Problem 1. The flat interface and its energy

Let c be the number of atoms of one species per volume. The free energy is F = ∫ [f(c) + (κ/2)|∇c|²] dV with constant κ > 0. The linear part of f is chosen so that both coexisting phases, c₊ > c₋, have f = 0 and f′ = 0. The chemical potential μ is then measured from its value at flat coexistence. Write Δc = c₊ − c₋ and c = (c₊ + c₋)/2 + (Δc/2)u, and take the double well f = h(1 − u²)² with barrier h. Find the flat profile and the interface energy σ per area.

Solution. The variation of F gives μ = f′(c) − κ∇²c. Let r be the distance from the interface, negative in the + phase and positive in the − phase. At flat coexistence μ = 0, so κc″ = f′(c). Multiplying by c′ and integrating from the bulk, where f and c′ vanish, gives

(κ/2)c′² = f.

With the double well this is solved by

u = −tanh(r/ℓ),  ℓ = Δc √(κ/(8h)).

The two parts of the energy density are equal, so

σ = ∫ [f + (κ/2)c′²] dr = κ ∫ c′² dr.

Since c′ = −(Δc/2ℓ) sech²(r/ℓ) and ∫ sech⁴x dx = 4/3 over the whole line,

σ = κ(Δc)²/(3ℓ).

Problem 2. The chemical potential on a curved interface

The unit normal n points from the + phase into the − phase, and K = ∇·n is the sum of the principal curvatures. A sphere of + phase with radius R thus has K = 2/R. Let the radii of curvature be large compared with ℓ, and let μ be constant across the layer to leading order. Find μ at the interface.

Solution. Near the interface c depends mainly on r, and ∇²c = c″ + Kc′. Hence

μ = f′(c) − κc″ − κKc′.

Multiply by c′ and integrate across the layer from the + side to the − side. The left side gives μ(c₋ − c₊) = −μΔc. The first two terms on the right integrate to the change of f − (κ/2)c′². This change is of second order in μ, because f has minima at both ends. The last term gives −K κ∫c′² dr = −σK. To first order in K,

μ = σK/Δc  (Gibbs-Thomson condition).

The sphere gives an energy check. Adding a shell of thickness dR takes 4πR²Δc dR excess atoms and creates 8πR dR of area. The energy per added atom is 2σ/(RΔc), which is σK/Δc. With the stated normal, a convex piece of + phase has a raised potential.

Problem 3. Diffusion in the phases and motion of the interface

The flux is J = −M∇μ with constant mobility M, and conservation reads ∂c/∂t = ∇·(M∇μ). The structure has one characteristic length L ≫ ℓ, so that K is of order 1/L and μ varies over distances of order L. Find the equation for μ in each phase and the normal velocity v, counted positive when the + phase advances along n.

Solution. In the double well f″ = 4κ/ℓ² at both c₊ and c₋. A small bulk deviation δc obeys μ = f″δc − κ∇²δc. The gradient term is smaller than the first by a factor of order ℓ²/(4L²), so δc = μ/f″ and

∂μ/∂t = D∇²μ,  D = Mf″ = 4Mκ/ℓ².

For the interface, take a thin box that moves with it. Atoms arrive from the + side at the rate n·J₊ per area and leave on the − side at the rate n·J₋. The difference supplies the advance of the richer phase:

Δc v = n·(J₊ − J₋) = M[(∂μ/∂r)₋ − (∂μ/∂r)₊].

The subscripts name the side on which the derivative is taken. With μ of order σ/(ΔcL), this gives v of order Mσ/((Δc)²L²).

The potential changes over a time of order L/v, while each second derivative in D∇²μ is of order Dμ/L². The time derivative is therefore smaller than these terms by a factor of order

vL/D = σ/((Δc)² f″ L) = ℓ/(12L).

This factor tends to zero as L grows. In the late-time limit the sharp-interface problem is

∇²μ = 0 in each phase,
μ = σK/Δc on the interface,
Δc v = M[(∂μ/∂r)₋ − (∂μ/∂r)₊].

Problem 4. The exponent 3

Assume that the late structure is self-similar: its statistics at different times agree once lengths are divided by L(t). Find L(t), and check the scaling on an isolated sphere of + phase with μ = 0 far away.

Solution. Enlarge a structure by a factor λ. Its curvatures and interface potentials fall by λ, the gradients of μ fall by λ², and so does v. Self-similarity then leaves one pure number a, fixed by the geometry and the phase fractions:

dL/dt = a Mσ/((Δc)²L²),

L³ − L₀³ = 3a Mσt/(Δc)².

For growing structures a > 0, and L³ becomes proportional to Mσt/(Δc)² once L³ ≫ L₀³.

For the sphere, μ is constant inside. Outside, at distance s from the centre, the harmonic solution is μ = (2σ/(RΔc))(R/s). Its slope at s = R is −2σ/(R²Δc), so

dR/dt = −2Mσ/((Δc)²R²).

The sphere vanishes after the time R₀³(Δc)²/(6Mσ). The cube of the length again sets the time.

Problem 5. Mobility confined to the interface

Now let atoms move in the interface layer alone. A model that does this has f = h(1 − u²) for |u| ≤ 1, forbids |u| > 1, and has mobility M = M₀(1 − u²). Both phases sit at u = ±1, where M = 0. Find the law of motion for L ≫ ℓ.

Solution. The first integral (κ/2)c′² = f now gives

u = −sin(r/ℓ) for |r| ≤ πℓ/2,  ℓ = Δc √(κ/(8h)).

At both edges f = 0 and c′ = 0, so the integration of Problem 2 again gives μ = σK/Δc, with σ = κ∫c′² dr = πκ(Δc)²/(8ℓ). The mobility summed across the layer is

M_s = ∫ M dr = M₀ ∫ cos²(r/ℓ) dr = πM₀ℓ/2.

In the layer the moving profile has ∂c/∂t = −vc′. With ∇ₛ² the Laplacian along the surface, conservation reads

−vc′ = ∂(M ∂μ/∂r)/∂r + M∇ₛ²μ.

Integrate across the layer. The first term on the right drops out because M vanishes at both edges, and μ is taken constant across the layer:

Δc v = M_s∇ₛ²μ.

The last premise is consistent. Near each edge M and the distance of c from its bulk value both vanish quadratically, so ∂μ/∂r stays finite, of order Δc v/M₀. The variation of μ across the layer is then of order (ℓ/L)² times μ.

Inserting the Gibbs-Thomson condition, with uniform σ and M_s, gives

v = B∇ₛ²K,  B = M_sσ/(Δc)².

A flat surface with a small ripple of height δ cos(qz), counted along n, has K = q²δ cos(qz) to first order in δ. Then v = −Bq⁴δ cos(qz), so the crests recede and the troughs fill.

Problem 6. The exponent 4 and the wavy ligament

Find L(t) for a self-similar structure under this law. Then take a long cylindrical ligament of radius R with a small ripple, ρ(z) = R + δ cos(qz), and find its fastest growing wave.

Solution. Enlarging the structure by λ lowers K by λ and ∇ₛ²K by λ³. With a pure number b,

dL/dt = bB/L³,  L⁴ − L₀⁴ = 4bBt.

Hence L⁴ becomes proportional to t once L⁴ ≫ L₀⁴.

The confinement matters. Suppose a smooth-well model has a bulk mobility M in addition to an excess layer mobility M_s. The box of Problem 3 then collects both contributions, and their ratio, surface to bulk, is of order M_s/(ML). It falls as L grows, so for L ≫ M_s/M the exponent returns to 3.

For the ligament, the curvature to first order in δ is

K = 1/R + (q² − 1/R²) δ cos(qz).

The first part of the bracket comes from the bending along the axis, the second from the changed circumference. Two derivatives along z give a factor −q², so

dδ/dt = Bq²(1/R² − q²)δ.

Ripples with qR < 1 grow. The rate is largest at q² = 1/(2R²), where the wavelength is 2π√2 R = 8.89 R. The amplitude of this wave grows by a factor e in the time

τ = 4R⁴/B.

The fourth power thus appears in a single ligament as well as in the whole network.

Problem 7. A nanoporous gold bond pad

A porous gold pad on a chip is annealed at 500 K. Model it as a network of solid ligaments and empty pores, with uniform surface properties, a layer thin compared with the ligaments, and transport along the surface alone. The assumed parameters are σ = 1.4 J/m², an atomic density of 6 × 10²⁸ m⁻³ in the solid, ν = 1.5 × 10¹⁹ mobile atoms per m² of surface, and a surface diffusivity D_s = 10⁻¹⁶ m²/s at the anneal temperature. D_s is defined by M_s = νD_s/(k_BT).

(a) Find B and the growth time τ for ligament radii of 10.0, 20.0 and 40.0 nm.

(b) In an exercise reading, the mean ligament diameter L rises from 20 nm to 30 nm in 1800 s. Assume that the network is self-similar over the whole anneal. Predict L at 28800 s, counted from the same start, and the longest anneal that keeps L below 40 nm.

Solution to (a). The pores are empty, so Δc equals the atomic density of the solid. Then

B = νD_sσ/((Δc)²k_BT) = 84.5 nm⁴/s.

From τ = 4R⁴/B:

R = 10.0 nm: τ = 473 s
R = 20.0 nm: τ = 7570 s
R = 40.0 nm: τ = 1.21 × 10⁵ s

Each doubling of the radius multiplies the time by 2⁴ = 16. These values belong to the model, since B rests on assumed parameters.

Solution to (b). The reading fixes the slope of L⁴ against time, so neither b nor B is needed for the prediction:

L⁴ = L₀⁴ + (L₁⁴ − L₀⁴) t/t₁.

At t = 28800 s this gives L = 57.0 nm. Using the exponent 3 with the same two readings would give 67.8 nm. The larger value follows from applying the bulk-diffusion law to a network whose atoms move along the surface.

Solving the same equation for the time at which L reaches 40 nm gives

t = t₁(L₃⁴ − L₀⁴)/(L₁⁴ − L₀⁴) = 6650 s.

This is the thermal budget of the model pad at the stated temperature.

The plot below shows L against annealing time for the exponents 4 and 3, both fixed by the same diameters of 20 nm at the start and 30 nm after 1800 s. Beyond the second reading the bulk-diffusion curve lies above the surface-transport curve, and the gap widens with time. The bulk law therefore reaches the limit of 40 nm earlier and would understate the permitted anneal.

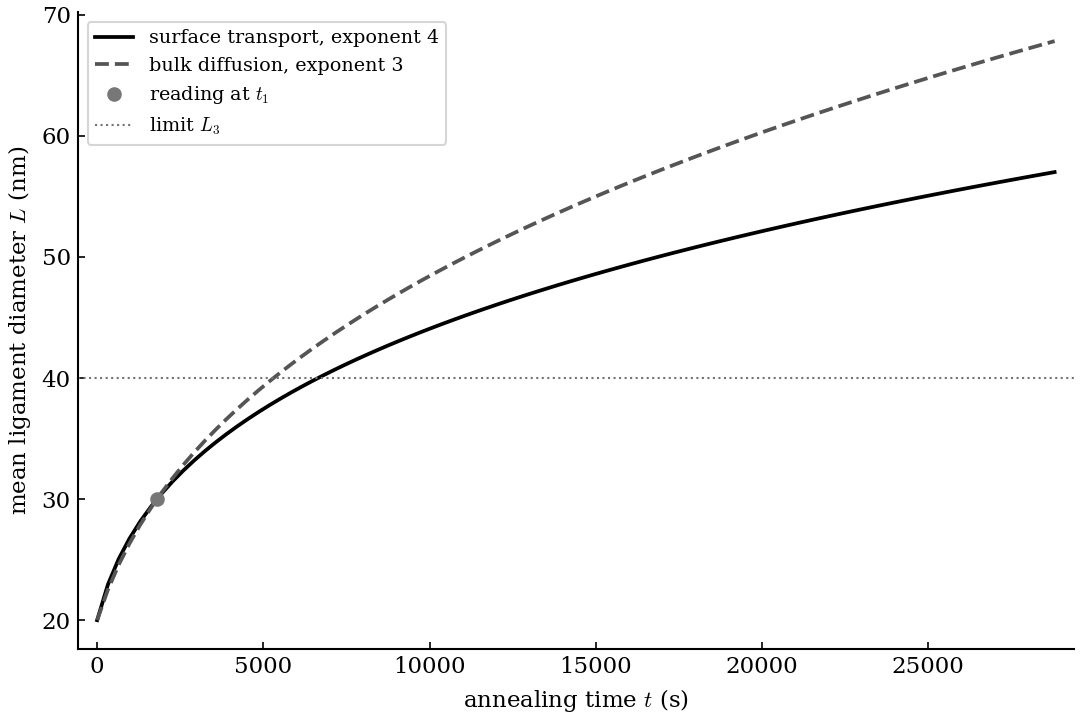

The reading and the assumed B together also fix the geometric number:

b = (L₁⁴ − L₀⁴)/(4Bt₁) = 1.07.

If another anneal temperature changes B while the geometry stays self-similar with the same b, the time needed for a given coarsening scales as 1/B. For the same initial and final diameters, halving B doubles the permitted anneal time.